# Type II density-operator MCTDH without the closed-system assumption

## Statement

Set $\hbar=1$. In the multiconfiguration time-dependent Hartree (MCTDH) method of type II, the density operator is

$$\rho=\sum_{J,L}|\Phi_J\rangle B_{JL}\langle\Phi_L| .$$

Each configuration $\Phi_J$ is a product of an electronic state from a fixed complete basis and one orbital per mode. The orbitals of mode $s$ are orthonormal and have the projector $P_s$. Write $Q_s=1-P_s$, $P=\prod_sP_s$ and $Q=1-P$. Initially $B$ is positive semidefinite with unit trace. For a given generator $\mathcal L$, the variational principle selects the $\dot\rho$ that minimises the Hilbert–Schmidt norm of $\dot\rho-\mathcal L\rho$.

**The assumption.** For a closed system, $\mathcal L\rho=-i[H,\rho]$. Then $i\dot B=[\mathbf H,B]$, where $\mathbf H$ is the matrix of $H$ in the configurations, and $\operatorname{Tr}\rho^m$ is conserved for every integer $m\ge1$.

**The correction.** Replace the commutator by the Lindblad generator

$$\mathcal L\rho=-i[H,\rho]+\mathcal D\rho,\qquad \mathcal D\rho=\sum_r\Big(V_r\rho V_r^\dagger-\tfrac12\{V_r^\dagger V_r,\rho\}\Big). \tag{1}$$

The conservation laws become

$$\frac{d}{dt}\operatorname{Tr}\rho^m=m\operatorname{Tr}(\rho^{m-1}\mathcal D\rho)\quad(m\ge2),\qquad \frac{d}{dt}\operatorname{Tr}\rho=-\Lambda,\quad \Lambda=\sum_r\operatorname{Tr}(QV_r\rho V_r^\dagger)\ge0. \tag{2}$$

The rates for $m\ge2$ are those that (1) itself gives at the same $\rho$. The leak $\Lambda$ is an error of the ansatz, because (1) conserves the trace.

**Damped tuning mode.** Take a model of the pyrazine type, with two diabatic states, a tuning mode $a$ and a coupling mode $c$:

$$H=\omega a^\dagger a+\omega_c c^\dagger c+\sum_{e=1}^2(E_e+\kappa_eq)|e\rangle\langle e|+\lambda q_c\big(|1\rangle\langle2|+|2\rangle\langle1|\big). \tag{3}$$

Here $q=(a+a^\dagger)/\sqrt2$ and $q_c=(c+c^\dagger)/\sqrt2$. A bath at temperature $T$ damps the tuning mode at the rate $\gamma$ through $V_-=\sqrt{\gamma(\bar n+1)}\,a$ and $V_+=\sqrt{\gamma\bar n}\,a^\dagger$, with $\bar n=1/(e^{\omega/k_BT}-1)$. Let this mode have $N$ orbitals, and let $p_{\min}$ be the smallest eigenvalue of its reduced density operator $\rho_a$ on their span. For any $\lambda$,

$$\Lambda\ge\gamma\bar nNp_{\min}. \tag{4}$$

Start from a product state in electronic state 2, with the tuning mode Boltzmann-distributed over the lowest $N$ levels of $a^\dagger a$. For any $\lambda$ the initial leak is

$$\Lambda_0=\frac{\gamma N}{e^{N\omega/k_BT}-1}. \tag{5}$$

For $\lambda=0$,

$$\operatorname{Tr}\rho=1-\Lambda_0t+\tfrac12\gamma\bar nN\Lambda_0t^2+O(\gamma^3t^3). \tag{6}$$

For $N=1$ and any $\lambda$, $\operatorname{Tr}\rho=e^{-\gamma\bar nt}$.

## Where the assumption enters

Choose the gauge $\langle\varphi_j|\dot\varphi_l\rangle=0$ for the orbitals of each mode, so that $X_s=\sum_j|\dot\varphi_j\rangle\langle\varphi_j|$ satisfies $X_s=Q_sX_sP_s$. The derivatives that the ansatz allows form its tangent space,

$$\dot\rho=\sum_{J,L}|\Phi_J\rangle\dot B_{JL}\langle\Phi_L|+\sum_s\big(X_s\rho+\rho X_s^\dagger\big).$$

These terms occupy different blocks of the projectors and are mutually orthogonal, so the norm is minimised for each separately. None has a block $Q\dot\rho Q$. With $\operatorname{Tr}_s'$ the trace over everything except mode $s$, the minimum satisfies

$$\dot B_{JL}=\langle\Phi_J|\mathcal L\rho|\Phi_L\rangle,\qquad X_s\operatorname{Tr}_s'\rho^2=Q_s\operatorname{Tr}_s'\big[(\mathcal L\rho)\rho\big]. \tag{7}$$

We require $\operatorname{Tr}_s'\rho^2$ to be invertible on the orbital space, and the orbitals to lie in the domains of the operators applied to them.

Equations (7) hold for open and closed systems. For a closed system the right side of the orbital equation is $-iQ_s\operatorname{Tr}_s'(H\rho^2)$. It reduces to the wavefunction MCTDH mean field for a pure state, where $\rho^2=\rho$.

The conservation laws use the assumption in the equation for $B$. Since $\rho=P\rho P$,

$$P[H,\rho]P=[PHP,\rho].$$

A projected commutator is thus again a commutator. The matrix $B$ evolves unitarily, and $\operatorname{Tr}\rho^m=\operatorname{Tr}B^m$ is constant.

## Derivation of the correction

Projection changes the form of the dissipator. Inserting $1=P+Q$ between $V_r^\dagger$ and $V_r$ gives

$$\dot B=-i[\mathbf H,B]+\sum_r\Big(v_rBv_r^\dagger-\tfrac12\{v_r^\dagger v_r,B\}\Big)-\tfrac12\{G,B\}, \tag{8}$$

where $v_r$ and $G$ are the matrices of $PV_rP$ and $\sum_rPV_r^\dagger QV_rP$. Equation (8) has the form $\dot B=MB+BM^\dagger+\sum_rv_rBv_r^\dagger$, which keeps $B$ positive semidefinite. The commutator and the sum in (8) are traceless, and $G$ is positive semidefinite. Hence $\operatorname{Tr}\dot B=-\operatorname{Tr}(GB)=-\Lambda\le0$. A jump out of the orbital space removes weight from $B$, and its gain term lies in the block $Q\dot\rho Q$ that the ansatz lacks.

For $m\ge2$, the factor $\rho^{m-1}$ absorbs the projectors in $m\operatorname{Tr}[\rho^{m-1}P(\mathcal L\rho)P]$, and the Hamiltonian part has zero trace. This completes the proof of (2).

In the model, $\Lambda$ carries an explicit factor $\gamma$. At fixed time the first correction is therefore

$$\operatorname{Tr}\rho(t)=1-\int_0^t\Lambda^{(0)}(t')\,dt'+O(\gamma^2),$$

where $\Lambda^{(0)}$ is evaluated with the undamped solution of (7).

## Proof of the bound

The jumps act on the tuning mode, so

$$\Lambda=\gamma(\bar n+1)\operatorname{Tr}(\rho_aC)+\gamma\bar n\operatorname{Tr}(\rho_aA),\qquad C=P_aa^\dagger Q_aaP_a,\quad A=P_aaQ_aa^\dagger P_a. \tag{9}$$

Both $A$ and $C$ are positive semidefinite. A commutator of finite matrices has zero trace, which gives

$$\operatorname{Tr}A-\operatorname{Tr}C=\operatorname{Tr}\big(P_a[a,a^\dagger]\big)-\operatorname{Tr}[P_aaP_a,P_aa^\dagger P_a]=N.$$

Thus $\operatorname{Tr}(\rho_aA)\ge p_{\min}\operatorname{Tr}A\ge Np_{\min}$, which proves (4). The operators $\rho_a$ and $\operatorname{Tr}_a'\rho^2$ have the same kernel, so $p_{\min}>0$. For $\gamma>0$ and $T>0$, no finite set of orbitals conserves the trace.

## Solution for the thermal start

Put $x=e^{-\omega/k_BT}=\bar n/(\bar n+1)$. The initial populations are $p_k=x^k(1-x)/(1-x^N)$ for $0\le k\le N-1$. For these orbitals $C=0$ and $A=N|N-1\rangle\langle N-1|$. Equation (9) gives $\Lambda_0=\gamma\bar nNp_{N-1}$, which is (5).

For $\lambda=0$ the state remains a product, and the coupling mode moves freely. Let $b=a-\alpha$, and take $\rho_a=\sum_{k<N}p_k|k;\alpha\rangle\langle k;\alpha|$ in the number states of $b$. Substitution in (1) gives

$$\mathcal L\rho_a=[\dot\alpha b^\dagger-\dot\alpha^*b,\rho_a]+\mathcal D_b\rho_a,\qquad \dot\alpha=-\Big(i\omega+\frac\gamma2\Big)\alpha-\frac{i\kappa_2}{\sqrt2},$$

where $\mathcal D_b$ is the dissipator with $b$ in place of $a$. The commutator displaces all orbitals together and lies in the tangent space. The term $\mathcal D_b\rho_a$ is diagonal, and its component on level $N$ is orthogonal to the tangent space. The variational solution therefore keeps this form, with

$$\dot p_k=\gamma(\bar n+1)\big[(k+1)p_{k+1}-kp_k\big]+\gamma\bar n\big[kp_{k-1}-(k+1)p_k\big],\qquad p_N\equiv0. \tag{10}$$

Summing over $k<N$ gives $\Lambda=\gamma\bar nNp_{N-1}$.

At $t=0$ neighbouring levels are in detailed balance. Thus $\dot p_{N-1}=-\Lambda_0$ and the other derivatives vanish. It follows that $\dot\Lambda(0)=-\gamma\bar nN\Lambda_0$, which proves (6). The derivatives $\dot p_k$ also obey (10), whose off-diagonal coefficients are non-negative, so they stay non-positive. Hence $1-\operatorname{Tr}\rho\le\Lambda_0t$ for all $t\ge0$.

For $N=1$ and any $\lambda$, write $\rho=|\varphi\rangle\langle\varphi|\otimes\sigma$. In (7), $Q_a$ removes every term of $H$ that does not act on the tuning mode. The orbital obeys the equation for $\lambda=0$ with $\kappa_2$ replaced by the real mean $\operatorname{Tr}(K\sigma^2)/\operatorname{Tr}\sigma^2$, where $K=\sum_e\kappa_e|e\rangle\langle e|$. It therefore remains a coherent state. Equation (9) becomes $\Lambda=\gamma\bar n\operatorname{Tr}\rho$, and $\operatorname{Tr}\rho=e^{-\gamma\bar nt}$ follows.

## Size in the model

Assume a tuning quantum of 0.075 eV and a damping time $1/\gamma$ of 100 fs. The following numbers belong to this model. At 300 K the occupation $\bar n$ is 0.0582. The table gives the trace lost after $t$ = 500 fs. Its initial rates hold for any $\lambda$. Its losses hold for any $\lambda$ when $N=1$, and for $\lambda=0$ otherwise.

| $N$ | $\Lambda_0$ (ps⁻¹) | First-order loss $\Lambda_0t$ | Loss from (10) |
|---|---|---|---|
| 1 | 0.582 | 0.291 | 0.252 |
| 2 | 0.0606 | 0.0303 | 0.0276 |
| 3 | 0.00498 | 0.00249 | 0.00230 |
| 4 | 3.65 × 10⁻⁴ | 1.82 × 10⁻⁴ | 1.70 × 10⁻⁴ |

In each row the first-order term exceeds the full loss by less than a fifth. Four orbitals are the fewest that keep the loss below 0.001. For $\lambda=0$, (1) conserves the population of state 2, whereas its variational value is $\operatorname{Tr}\rho$. The leak thus appears as a decay of state 2 with no gain in state 1.

Equation (5) extends the first-order loss $\Lambda_0t$, an upper bound on the full loss for $\lambda=0$, to other temperatures, plotted here for one to four orbitals with $\omega$ = 0.075 eV, $1/\gamma$ = 100 fs and $t$ = 500 fs. Each added orbital lowers the bound, but by a smaller factor as the bath gets warmer. The bound stays below the tolerance of 0.001 up to 272 K with three orbitals and up to 352 K with four.

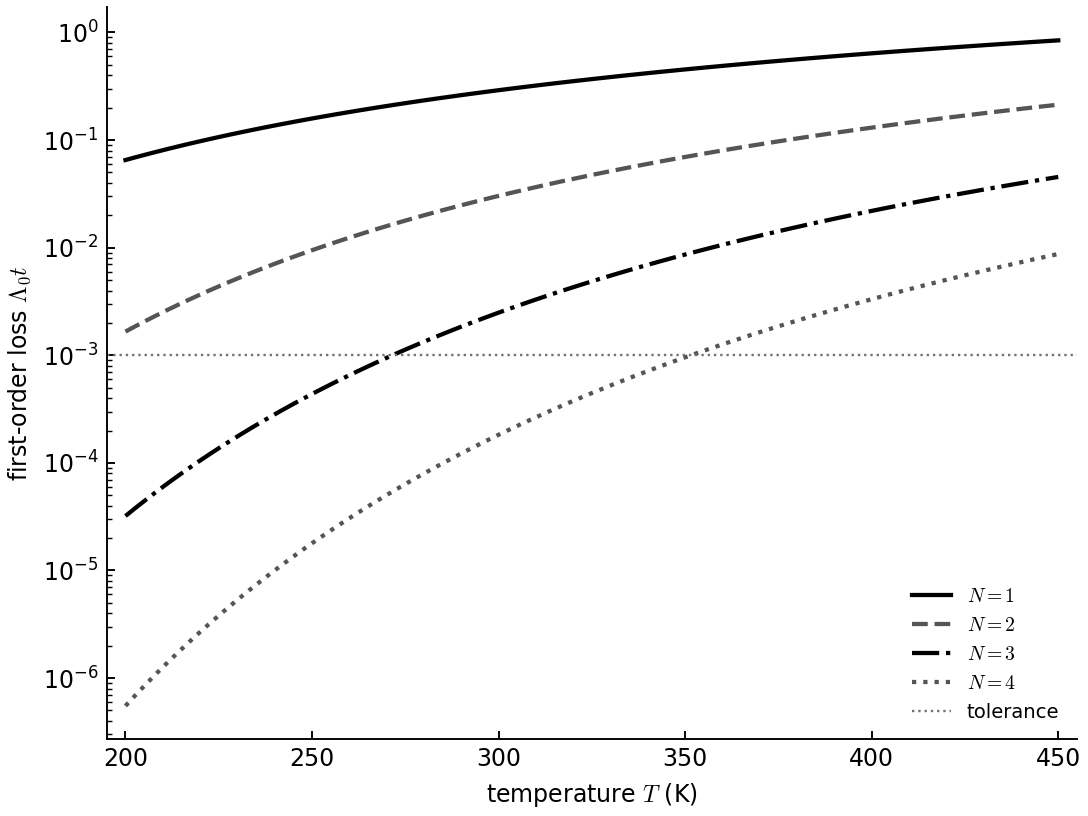

For any $\lambda$, suppose that $p_{\min}\ge f\operatorname{Tr}\rho$ throughout an interval of length $t$. By (4), at least the fraction $1-e^{-\gamma\bar nNft}$ of the trace is lost in that interval. With four orbitals and an assumed share $f$ = 0.01, the loss over 500 fs is at least 0.0116, which is 68 times the four-orbital loss of the uncoupled model.